**Gap levels of a local defect: monotonicity and the rank bound**

**1. Premises and conventions**

- H₀ is a bounded Hermitian one-particle Hamiltonian in an orthonormal basis of orbitals. The crystal may be finite or infinite.
- The open interval (α, β) is a gap: it holds no spectrum of H₀.
- Spin is left out. If H₀ and the defect do not act on spin, including it doubles both r and every number of levels below.
- S is the span of r chosen orbitals, P is the projector on S, and Q = 1 − P.
- A level is an eigenvalue with a normalisable eigenvector, counted with its multiplicity.

Two kinds of defect are treated.

(a) Perturbation: H = H₀ + W, where W acts within S as an invertible Hermitian r×r matrix V and is zero elsewhere. W has rank r.

(b) Removal: the r orbitals are deleted. The Hamiltonian is QH₀Q, acting on the remaining orbitals.

For E in the gap define the resolvent and its r×r block on S:

G₀(E) = (E − H₀)⁻¹,  G(E) = P G₀(E) P.

G₀ exists, is bounded and is Hermitian, because E is real and lies outside the spectrum.

**2. The block G(E) decreases**

For E and E′ in the gap,

G₀(E′) − G₀(E) = −(E′ − E) G₀(E′) G₀(E).

To check this, multiply by E′ − H₀ from the left and by E − H₀ from the right. Both sides become E − E′. Divide by E′ − E and let E′ → E:

dG₀/dE = −G₀².

Take the block on S. For any nonzero u in S,

u†(dG/dE)u = −u†G₀²u = −‖G₀u‖² < 0.

The inequality is strict because G₀ is invertible. So dG/dE is negative definite throughout the gap.

Let g₁(E) ≥ … ≥ g_r(E) be the ordered eigenvalues of G(E). For E₁ < E₂ in the gap, integration shows that G(E₁) − G(E₂) is positive definite. By the Courant–Fischer min-max theorem, g_i(E₁) > g_i(E₂) for each i. Each g_i is therefore a continuous, strictly decreasing function.

**3. Equation for the levels**

Case (a). Let Hψ = Eψ with E in the gap. Then

(E − H₀)ψ = Wψ ≡ f, with f in S.

- If f = 0, then ψ would be an eigenvector of H₀ with energy in the gap, which is excluded. So f ≠ 0.
- Invert: ψ = G₀f. Project: Pψ = Gf.
- Since f = VPψ, also Pψ = V⁻¹f. Hence

[V⁻¹ − G(E)] f = 0.  (1)

Conversely, let f ≠ 0 solve (1) and set ψ = G₀f. Then Pψ = Gf = V⁻¹f, so Wψ = f = (E − H₀)ψ, and ψ is an eigenvector of H. The map f → ψ is linear and invertible, so the multiplicity of the level is the dimension of the kernel in (1).

Case (b). Let ψ be an eigenvector on the remaining orbitals. Then Pψ = 0 and Q(E − H₀)ψ = 0. The second condition says that (E − H₀)ψ = f lies in S, and f ≠ 0 as before. So ψ = G₀f, and Pψ = 0 becomes

G(E) f = 0.  (2)

The converse follows by the same steps read backwards. Removal is thus equation (1) with V⁻¹ replaced by 0.

**4. One-dimensional channel**

Let r = 1, with orbital |0⟩ and a real number V ≠ 0. G is now a number, and the level equation is

G(E) = 1/V for a perturbation,  G(E) = 0 for removal.

A strictly decreasing function takes a given value at most once. Each one-dimensional channel has at most one level per gap.

Slope. Differentiate G(E(V)) = 1/V with respect to V:

G′(E) dE/dV = −1/V²,  so dE/dV = −1/(V² G′(E)).

Weight on the defect orbital. With ψ₀ = ⟨0|ψ⟩, section 3 gives ψ = Vψ₀ G₀|0⟩. Normalisation requires

1 = V²|ψ₀|² ⟨0|G₀²|0⟩ = −V²|ψ₀|² G′(E).

Comparing the two results,

dE/dV = |ψ₀|² = −1/(V² G′(E)).  (3)

Bounds. The right side is positive because G′ is finite and negative. The Cauchy–Schwarz inequality gives

1/V² = ⟨0|G₀|0⟩² ≤ ⟨0|G₀²|0⟩,

so |ψ₀|² ≤ 1. Equality needs G₀|0⟩ proportional to |0⟩, which means that |0⟩ is itself an eigenvector of H₀. If the orbital is coupled to the rest of the crystal, this is excluded and

0 < dE/dV < 1.

Limit of strong repulsion. Suppose G has a zero E_v in the gap. For V > 0 a level has G(E) = 1/V > 0, and since G decreases, it lies below E_v. As V → +∞ it rises to E_v, the level of the crystal with the orbital removed.

**5. Rank bound**

Let λ_i(E) be the ordered eigenvalues of the r×r matrix V⁻¹ − G(E), or of −G(E) for removal. By the min-max argument of section 2, each λ_i is continuous and strictly increasing, so it vanishes at most once in the gap. At a level, the dimension of the kernel in (1) or (2) is the number of λ_i that vanish there. Summing over the r functions:

**A perturbation of rank r, or the removal of r orbitals, puts at most r levels in any gap.**

The argument also counts the levels. For removal, take E₁ < E₂ in the gap with G invertible at both, and let n₊ be the number of positive eigenvalues of G. Each level between them is one g_i passing from positive to negative, so

number of levels in (E₁, E₂) = n₊(E₁) − n₊(E₂).  (4)

**6. The same bound from interlacing**

Take a finite crystal with levels e₁ ≤ e₂ ≤ …, of which the first n lie at or below α and the others at or above β.

Removal. Let μ₁ ≤ μ₂ ≤ … be the levels after r orbitals are deleted. Cauchy's interlacing theorem states e_j ≤ μ_j ≤ e_{j+r}.

- For j ≤ n − r: μ_j ≤ e_n ≤ α.
- For j ≥ n + 1: μ_j ≥ e_{n+1} ≥ β.

Only the r indices n − r + 1, …, n are left for the gap.

Perturbation. Let V have p positive and m negative eigenvalues, p + m = r. Weyl's inequalities give e_{j−m} ≤ E_j ≤ e_{j+p} wherever the indices exist. The indices left for the gap are n − p + 1, …, n + m, which are p + m = r in number.

**7. Symmetry channels of an sp³ vacancy**

Delete one atom with its s, p_x, p_y and p_z orbitals from a crystal of diamond structure, and leave the other atoms in place. Here r = 4. The site has tetrahedral symmetry T_d, under which s belongs to A₁ and the three p orbitals to T₂. By Schur's lemma,

G(E) = diag(g_s, g_p, g_p, g_p).

The problem splits into four one-dimensional channels, three of them identical. A gap can hold one A₁ level or none, and one threefold T₂ level or none. The possible totals are 0, 1, 3 and 4.

**8. Numerical illustration: a vacancy in a Ge model crystal**

Model. Take a periodic crystal of 2×2×2 primitive cells, with 16 atoms and 64 orbitals. Each cell n = (n₁, n₂, n₃), with n_i counted modulo 2, holds an atom A and an atom B. Atom A of cell n is bonded to B of the same cell (bond 0) and to B of the cell in which n_j is raised by 1 (bond j = 1, 2, 3). The bond directions from A to B have the signs

t₀ = (1, 1, 1), t₁ = (1, −1, −1), t₂ = (−1, 1, −1), t₃ = (−1, −1, 1).

The matrix elements between A (named first) and B along a bond with signs t are

- s–s: a
- s–p_i: b t_i
- p_i–s: −b t_i
- p_i–p_i: c
- p_i–p_k, i ≠ k: d t_i t_k.

The p energy is the zero of energy, and the s energy is −Δ. Assumed parameters: Δ = 8.4 eV, b = 1.3 eV, c = 0.45 eV, d = 1.7 eV.

The value of a follows from the gap. For states with equal amplitudes in all cells, the four bonds add up to 4a between s orbitals and 4c between like p orbitals; the other elements cancel. Their energies are −Δ ± 4a and ±4c. With a < 0, let the gap run from −4c to −Δ − 4a. Its width is set to the compiled direct gap of Ge, E_g = 0.8 eV (room temperature; Waroquiers 2013):

a = −(Δ − 4c + E_g)/4 = −1.85 eV.

Diagonalising the 64×64 matrix confirms the edges: level 32 lies at −1.80 eV and level 33 at −1.00 eV.

Channel functions. Inverting E − H₀ at energies 0.05 eV inside each edge gives, in 1/eV:

| Energy | g_s | g_p |
|---|---|---|
| above the lower edge | −0.172 | 1.22 |
| below the upper edge | −1.69 | −0.0666 |

Between these energies g_p changes sign and g_s stays negative. So n₊ falls from 3 to 0, and (4) gives three levels, all in the T₂ channel.

Direct check. Delete the four orbitals of one A atom and diagonalise the remaining 60×60 matrix. Levels 30, 31 and 32 coincide at −1.19 eV, which is 0.607 eV above the lower edge. Level 29 lies below the gap and level 33 above it. The gap holds three levels, within the bound of four.

The curve of g_p falls through zero at the vacancy level, 0.607 eV above the lower edge. Plotted are the channel functions g_s and g_p of the crystal without the vacancy, between the energies 0.05 eV inside each edge, with Δ, a, b, c and d fixed at the values above. Since g_s also decreases but stays negative, the A₁ channel has no level in this range.

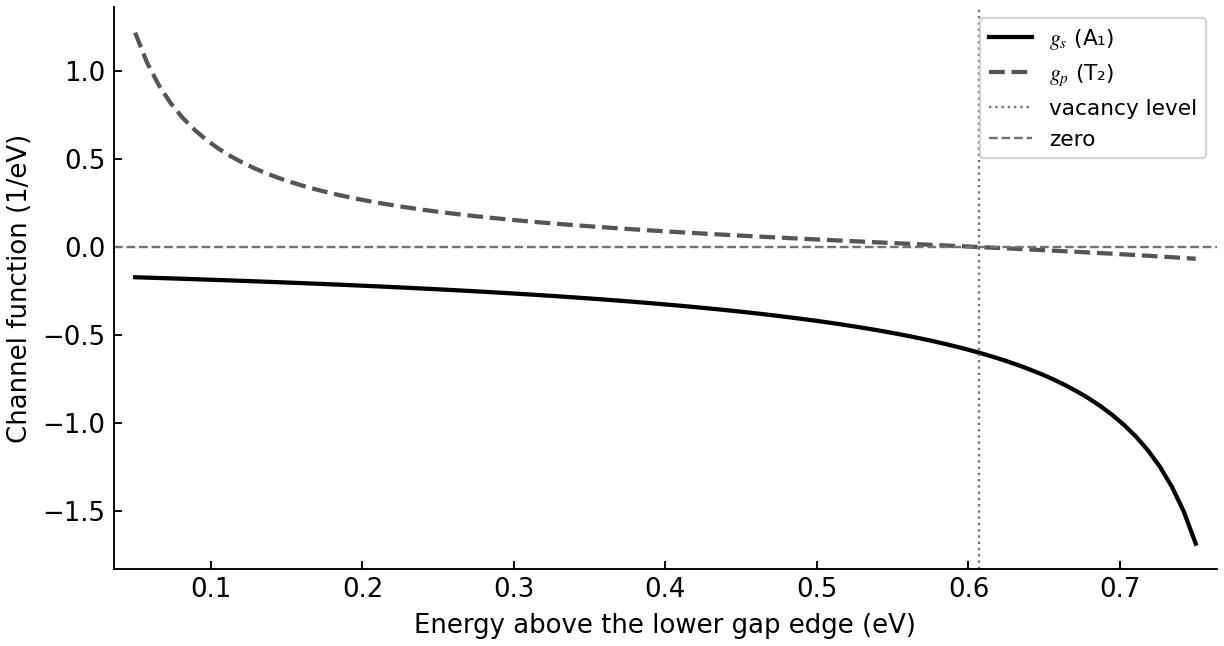

Slope. Instead of deleting the orbitals, raise all four by an assumed V = 10 eV. The T₂ level then lies 0.380 eV above the lower edge, below the vacancy level as section 4 requires. Equation (3) gives dE/dV = |ψ₀|² = 0.0178, which lies between 0 and 1 and agrees with the slope found by diagonalising at neighbouring values of V.

For this model crystal, the vacancy therefore has one threefold T₂ level in the gap, 0.607 eV above the lower edge, and no A₁ level there.